\section*{The Hylleraas--Kirkwood bound for a hydrogen atom beside an ion}

\subsection*{Problem}

A ground-state hydrogen atom in a process plasma lies at a distance $R=0.40$~nm from a positive ion of charge $Ze$, with $Z=1$. Model the ion as a fixed point charge, hold the proton fixed, treat the electron nonrelativistically and leave out all other particles. Keep the dipole and quadrupole terms of the interaction. With $m_e$ the electron mass, the scales of length and energy are
\begin{equation}
a_0=0.05292\ \mathrm{nm},\qquad
E_h=\frac{\hbar^2}{m_ea_0^2}=\frac{e^2}{4\pi\varepsilon_0a_0}=27.211\ \mathrm{eV}.
\end{equation}
\begin{enumerate}
\item[(a)] Derive an upper bound on the second-order induction energy in terms of ground-state averages.
\item[(b)] Evaluate it in each channel, and bound the dipole and quadrupole polarizabilities.
\item[(c)] Compare one common variational parameter with one parameter per channel.
\item[(d)] Bound the energy from below, then solve the first-order equation and find what fraction of the energy the upper bound recovers.
\end{enumerate}

\subsection*{Solution}

\textbf{Lecturer:} Put the proton at the origin and the ion on the positive $z$ axis. Give the electron the polar coordinates $r,\theta$, and write $x=r/a_0$. The ion interacts with both particles, and for $r<R$ the Legendre expansion gives
\begin{equation}
\frac{Ze^2}{4\pi\varepsilon_0}\left(\frac1R-\frac1{|\mathbf R-\mathbf r|}\right)=\sum_{l\ge1}V_l ,
\label{eq:coulomb}
\end{equation}
where the proton has cancelled the $l=0$ term and
\begin{equation}
V_l=-A_l\,x^lP_l(\cos\theta),\qquad A_l=ZE_h\left(\frac{a_0}{R}\right)^{l+1}.
\label{eq:channels}
\end{equation}
Our perturbation is $V=V_1+V_2$, the dipole channel plus the quadrupole channel.

\textbf{Student:} But the electron reaches $r>R$, where that series diverges. Worse, your $V$ falls without limit along the $z$ axis, so the perturbed atom has no ground state. What is there to bound?

\textbf{Lecturer:} The second-order term of the perturbation series. Using the polynomial $V$ over all space is a premise of the model, and our numbers belong to that model. Let $H_0$ have the real, normalized, nondegenerate ground state $\psi_0$ with energy $E_0$, and let $\langle\cdots\rangle$ denote an average in that state. Define $K=H_0-E_0$ and $u=V-\langle V\rangle$. The first-order function $\psi_1$, taken orthogonal to $\psi_0$, and the induction energy are given by
\begin{equation}
K\psi_1=-u\psi_0,\qquad
E^{(2)}=\langle\psi_0|u|\psi_1\rangle=-\langle\psi_1|K|\psi_1\rangle .
\label{eq:first}
\end{equation}
We shall construct $\psi_1$ in part (d), which proves that this energy exists.

\subsubsection*{(a) The bound}

\textbf{Student:} The variational principle bounds a total energy. I don't see why it should bound one term of a series.

\textbf{Lecturer:} We apply it to $H_0$, where it says that $K$ has no negative expectation value. For a real trial function $\phi$, define the Hylleraas functional
\begin{equation}
J[\phi]=\langle\phi|K|\phi\rangle+2\langle\phi|u|\psi_0\rangle .
\end{equation}
Replace $u\psi_0$ by $-K\psi_1$ and complete the square, using Eq.~\eqref{eq:first}:
\begin{equation}
J[\phi]-E^{(2)}=\langle\phi-\psi_1|K|\phi-\psi_1\rangle\ge0 .
\label{eq:square}
\end{equation}
Thus $J$ lies at or above $E^{(2)}$ and reaches it at $\phi=\psi_1$. No property of the spectrum of $H_0+V$ entered.

\textbf{Student:} I still have to apply $K$ to the trial function, and $K$ contains the whole potential of the atom. That is more than a ground-state average.

\textbf{Lecturer:} The potential drops out if the trial function has $\psi_0$ as a factor. Take any number of electrons, with $H_0=-(\hbar^2/2m_e)\sum_i\nabla_i^2+U$. Let $U$, $V$ and a factor $f$ be real functions of position, symmetric in the electrons, so that $f\psi_0$ keeps the exchange symmetry of $\psi_0$. The product rule and $K\psi_0=0$ give
\begin{equation}
K(f\psi_0)=-\frac{\hbar^2}{2m_e}\sum_i\left(\psi_0\nabla_i^2f+2\nabla_i\psi_0\cdot\nabla_if\right).
\label{eq:product}
\end{equation}
Multiplied by $\psi_0$, each bracket becomes $\nabla_i\cdot(\psi_0^2\nabla_if)$. Multiply by $f$ as well and integrate by parts. The surface term vanishes when $\psi_0$ decays exponentially and $f$ grows like a power, leaving
\begin{equation}
\langle f\psi_0|K|f\psi_0\rangle=\frac{\hbar^2}{2m_e}\Big\langle\sum_i|\nabla_if|^2\Big\rangle .
\end{equation}
Now choose $\phi=\lambda u\psi_0$, with a real parameter $\lambda$, and define
\begin{equation}
S=\langle V^2\rangle-\langle V\rangle^2,\qquad
D=\frac{\hbar^2}{2m_e}\Big\langle\sum_i|\nabla_iV|^2\Big\rangle .
\end{equation}
Then $J=D\lambda^2+2S\lambda$. For finite $S$ and finite, positive $D$, the minimum lies at $\lambda=-S/D$, and we have the Hylleraas--Kirkwood bound
\begin{equation}
E^{(2)}\le B=-\frac{S^2}{D}
=-\frac{\left(\langle V^2\rangle-\langle V\rangle^2\right)^2}{(\hbar^2/2m_e)\left\langle\sum_i|\nabla_iV|^2\right\rangle}.
\label{eq:bound}
\end{equation}
Since $S$ is an energy squared and $D$ an energy cubed, $B$ is an energy.

\textbf{Student:} Then why expand in multipoles? I could insert the left side of Eq.~\eqref{eq:coulomb} directly.

\textbf{Lecturer:} That would violate the premise of finite $D$. At a distance $s$ from the point charge, the squared gradient grows as $s^{-4}$, while the volume element is $4\pi s^2\,ds$. The hydrogen ground state does not vanish there, so $D$ contains $\int ds/s^2$, which diverges at $s=0$. The polynomials $V_1$ and $V_2$ give finite averages.

\subsubsection*{(b) The two channels}

\textbf{Lecturer:} For hydrogen, $\psi_0=(\pi a_0^3)^{-1/2}e^{-x}$, and the radial moments are
\begin{equation}
M_n=\langle x^n\rangle=4\int_0^\infty x^{n+2}e^{-2x}\,dx=\frac{(n+2)!}{2^{n+1}} .
\end{equation}
In particular $M_0=1$, $M_2=3$ and $M_4=45/2$. Over the sphere, $P_l$ averages to zero for $l\ge1$, so $\langle V_l\rangle=0$. The average of $P_l^2$ is $1/(2l+1)$. Legendre's equation, integrated by parts, makes the average of $(dP_l/d\theta)^2$ equal to $l(l+1)/(2l+1)$. The squared gradient is
\begin{equation}
|\nabla V_l|^2=\frac{A_l^2}{a_0^2}\,x^{2l-2}\left[l^2P_l^2+\left(\frac{dP_l}{d\theta}\right)^2\right],
\end{equation}
and the square bracket averages to $l$. Therefore
\begin{equation}
S_l=\frac{M_{2l}}{2l+1}A_l^2,\qquad D_l=\frac l2M_{2l-2}\,E_hA_l^2 .
\end{equation}

\textbf{Student:} You are treating the channels separately, but the energy is quadratic in $V$. Where is the cross term?

\textbf{Lecturer:} The function $V_l\psi_0$ has angular momentum $l$, and $K$ conserves angular momentum. Every overlap or matrix element of $K$ between the two channels therefore vanishes. So $S=S_1+S_2$, $D=D_1+D_2$ and $E^{(2)}=E_1^{(2)}+E_2^{(2)}$, and Eq.~\eqref{eq:bound} applies to each channel by itself.

At our distance, Eq.~\eqref{eq:channels} gives $A_1=0.4762$~eV and $A_2=0.06300$~eV. For the dipole channel,
\begin{equation}
\begin{aligned}
S_1&=A_1^2=0.2268\ \mathrm{eV}^2,\\
D_1&=\tfrac12E_hA_1^2=3.086\ \mathrm{eV}^3,\\
B_1&=-2A_1^2/E_h=-16.670\ \mathrm{meV}.
\end{aligned}
\end{equation}
For the quadrupole channel,
\begin{equation}
\begin{aligned}
S_2&=\tfrac92A_2^2=0.01786\ \mathrm{eV}^2,\\
D_2&=3E_hA_2^2=0.3241\ \mathrm{eV}^3,\\
B_2&=-\tfrac{27}{4}A_2^2/E_h=-0.985\ \mathrm{meV}.
\end{aligned}
\end{equation}

\textbf{Student:} To turn those into polarizabilities I need a normalization. And does an upper bound stay an upper bound?

\textbf{Lecturer:} Define $\alpha_l$, with the dimension of length to the power $2l+1$, by
\begin{equation}
E_l^{(2)}=-\frac{(Ze)^2}{4\pi\varepsilon_0}\,\frac{\alpha_l}{2R^{2l+2}}
=-\frac{\alpha_l}{2a_0^{2l+1}}\,\frac{A_l^2}{E_h}.
\label{eq:alpha}
\end{equation}
For $l=1$ this is $-\tfrac12(4\pi\varepsilon_0\alpha_1)\mathcal E^2$, the energy in a uniform field of strength $\mathcal E=Ze/(4\pi\varepsilon_0R^2)$. The minus sign reverses the inequality, so the polarizabilities are bounded from below:
\begin{equation}
\begin{aligned}
\alpha_1&\ge4a_0^3=0.593\ \text{\AA}^3,\\
\alpha_2&\ge\tfrac{27}{2}a_0^5=0.560\ \text{\AA}^5.
\end{aligned}
\end{equation}

\subsubsection*{(c) One parameter or two}

\textbf{Student:} If I put the whole of $V$ into Eq.~\eqref{eq:bound}, I get
\begin{equation}
B_{\mathrm c}=-\frac{(S_1+S_2)^2}{D_1+D_2}=-17.556\ \mathrm{meV},
\end{equation}
whereas your channels add up to $B_1+B_2=-17.655$~meV. You said there was no cross term, so which of us is wrong?

\textbf{Lecturer:} Both numbers are upper bounds. You used a common $\lambda$, while I minimized over $\phi=(\lambda_1V_1+\lambda_2V_2)\psi_0$, a family that contains yours. Putting the fractions over one denominator gives
\begin{equation}
B_{\mathrm c}-(B_1+B_2)=\frac{(S_1D_2-S_2D_1)^2}{D_1D_2(D_1+D_2)}=0.099\ \mathrm{meV}.
\end{equation}
The difference vanishes when the two channels have the same ratio $\Delta_l=D_l/S_l$. Here they do not:
\begin{equation}
\Delta_1=\tfrac12E_h=13.6\ \mathrm{eV},\qquad
\Delta_2=\tfrac23E_h=18.1\ \mathrm{eV}.
\end{equation}
The best parameters are $\lambda_l=-1/\Delta_l$, and one number cannot equal both.

\subsubsection*{(d) The distance from the bound}

\textbf{Student:} Your $\Delta_1$ equals the ionization energy, and $\Delta_2$ exceeds it. No excitation to a bound state costs that much. How can these be the relevant energies?

\textbf{Lecturer:} They are averages that include the continuum. Expand $V_l\psi_0$ in the eigenstates of $K$, and let $dw_l(\epsilon)$ be the squared amplitude at excitation energy $\epsilon$. Solving Eq.~\eqref{eq:first} divides each amplitude by $-\epsilon$, so
\begin{equation}
S_l=\int dw_l,\qquad D_l=\int\epsilon\,dw_l,\qquad E_l^{(2)}=-\int\frac{dw_l}{\epsilon}.
\end{equation}
Thus $\Delta_l$ is the mean excitation energy, and $B_l=-S_l/\Delta_l$ replaces the mean of $1/\epsilon$ by the reciprocal of the mean. Every bound state has $\epsilon<E_h/2$, so your observation proves that the continuum carries weight in both channels.

\textbf{Student:} A bound on one side still leaves the energy free to lie far below it.

\textbf{Lecturer:} The same integrals close the other side. The lowest hydrogen level with angular momentum $l$ has principal quantum number $l+1$, so in that channel
\begin{equation}
\epsilon\ge\epsilon_l=\frac{E_h}{2}\left[1-\frac1{(l+1)^2}\right].
\end{equation}
This gives $\epsilon_1=\tfrac38E_h$ and $\epsilon_2=\tfrac49E_h$. The weights are nonnegative and $1/\epsilon\le1/\epsilon_l$, hence
\begin{equation}
-\frac{S_l}{\epsilon_l}\le E_l^{(2)}\le-\frac{S_l}{\Delta_l}.
\end{equation}
By Eq.~\eqref{eq:alpha}, the left inequality means $\alpha_1\le\tfrac{16}{3}a_0^3$ and $\alpha_2\le\tfrac{81}{4}a_0^5$. The total induction energy lies between $-23.704$~meV and $-17.655$~meV.

\textbf{Student:} You have yet to produce $\psi_1$. What does the trial function miss?

\textbf{Lecturer:} One more power of $x$. For hydrogen, with $\nabla_x^2$ the Laplacian in units of $a_0$, Eq.~\eqref{eq:product} becomes
\begin{equation}
K(f\psi_0)=E_h\psi_0\left(-\tfrac12\nabla_x^2f+\frac{\partial f}{\partial x}\right).
\end{equation}
Since $\nabla_x^2(x^lP_l)=0$ and $\nabla_x^2(x^{l+1}P_l)=2(l+1)x^{l-1}P_l$, we find
\begin{equation}
\begin{aligned}
K(x^lP_l\psi_0)&=E_h\,l\,x^{l-1}P_l\psi_0,\\
K(x^{l+1}P_l\psi_0)&=E_h(l+1)\left(x^l-x^{l-1}\right)P_l\psi_0 .
\end{aligned}
\end{equation}
Divide the first line by $l$ and the second by $l+1$, and add. The terms in $x^{l-1}$ cancel, so the part of $\psi_1$ in channel $l$ is
\begin{equation}
\psi_{1,l}=\frac{A_l}{E_h}\left(\frac{x^l}{l}+\frac{x^{l+1}}{l+1}\right)P_l\psi_0 .
\end{equation}
It is normalizable and orthogonal to $\psi_0$, as required. Equation~\eqref{eq:first} then yields
\begin{equation}
E_l^{(2)}=-\frac{A_l^2}{(2l+1)E_h}\left(\frac{M_{2l}}{l}+\frac{M_{2l+1}}{l+1}\right).
\end{equation}
With $M_3=7.5$ and $M_5=78.75$, this gives $E_1^{(2)}=-\tfrac94A_1^2/E_h$ and $E_2^{(2)}=-\tfrac{15}{2}A_2^2/E_h$, or
\begin{equation}
\begin{aligned}
\alpha_1&=\tfrac92a_0^3=0.667\ \text{\AA}^3,\\
\alpha_2&=15a_0^5=0.622\ \text{\AA}^5.
\end{aligned}
\end{equation}
The Hylleraas--Kirkwood bound recovers $8/9$ of the dipole energy and $9/10$ of the quadrupole energy. At $R=0.40$~nm the results are:

\begin{center}
\begin{tabular}{lccc}
\hline
Channel & Lower bound (meV) & $E^{(2)}$ (meV) & Upper bound (meV)\\
\hline
Dipole & $-22.227$ & $-18.754$ & $-16.670$\\
Quadrupole & $-1.477$ & $-1.094$ & $-0.985$\\
Sum & $-23.704$ & $-19.848$ & $-17.655$\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The summed upper bound recovers 89.0\% of the energy. But it misses 2.084~meV in the dipole channel, which is more than the magnitude of the entire quadrupole term. Would improving the dipole function have gained more than adding a channel?

\textbf{Lecturer:} At this distance, yes. The dipole shortfall is $B_1-E_1^{(2)}=A_1^2/(4E_h)$, and $A_1/A_2=R/a_0$, so
\begin{equation}
\frac{B_1-E_1^{(2)}}{|E_2^{(2)}|}=\frac1{30}\left(\frac{R}{a_0}\right)^2=1.90.
\end{equation}
This ratio exceeds one for $R>\sqrt{30}\,a_0=0.290$~nm. To remove the shortfall in both channels, give $x^lP_l\psi_0$ and $x^{l+1}P_l\psi_0$ independent coefficients. That family contains $\psi_1$, so by Eq.~\eqref{eq:square} the minimum of $J$ is the model's induction energy itself, $E^{(2)}=-19.848$~meV.

How does the gain from a better dipole function compare with the gain from the quadrupole channel as the distance changes? The plot shows, for $Z=1$, the dipole shortfall, which falls as $R^{-4}$, together with the magnitude of the quadrupole term and the quadrupole shortfall, which both fall as $R^{-6}$. The two upper curves cross at $R=0.290$~nm, beyond which the dipole bound misses more than the entire quadrupole term, while the quadrupole shortfall stays at $1/10$ of that term at every distance.

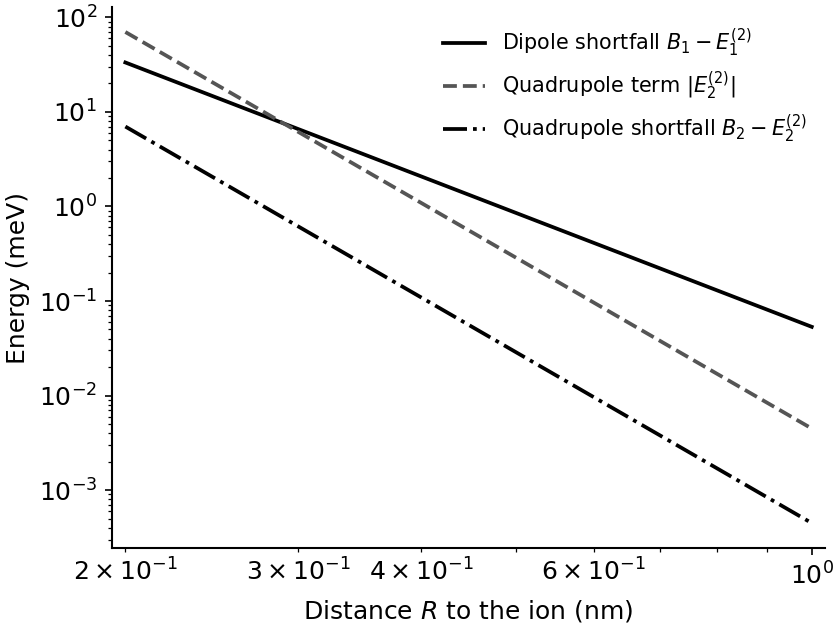

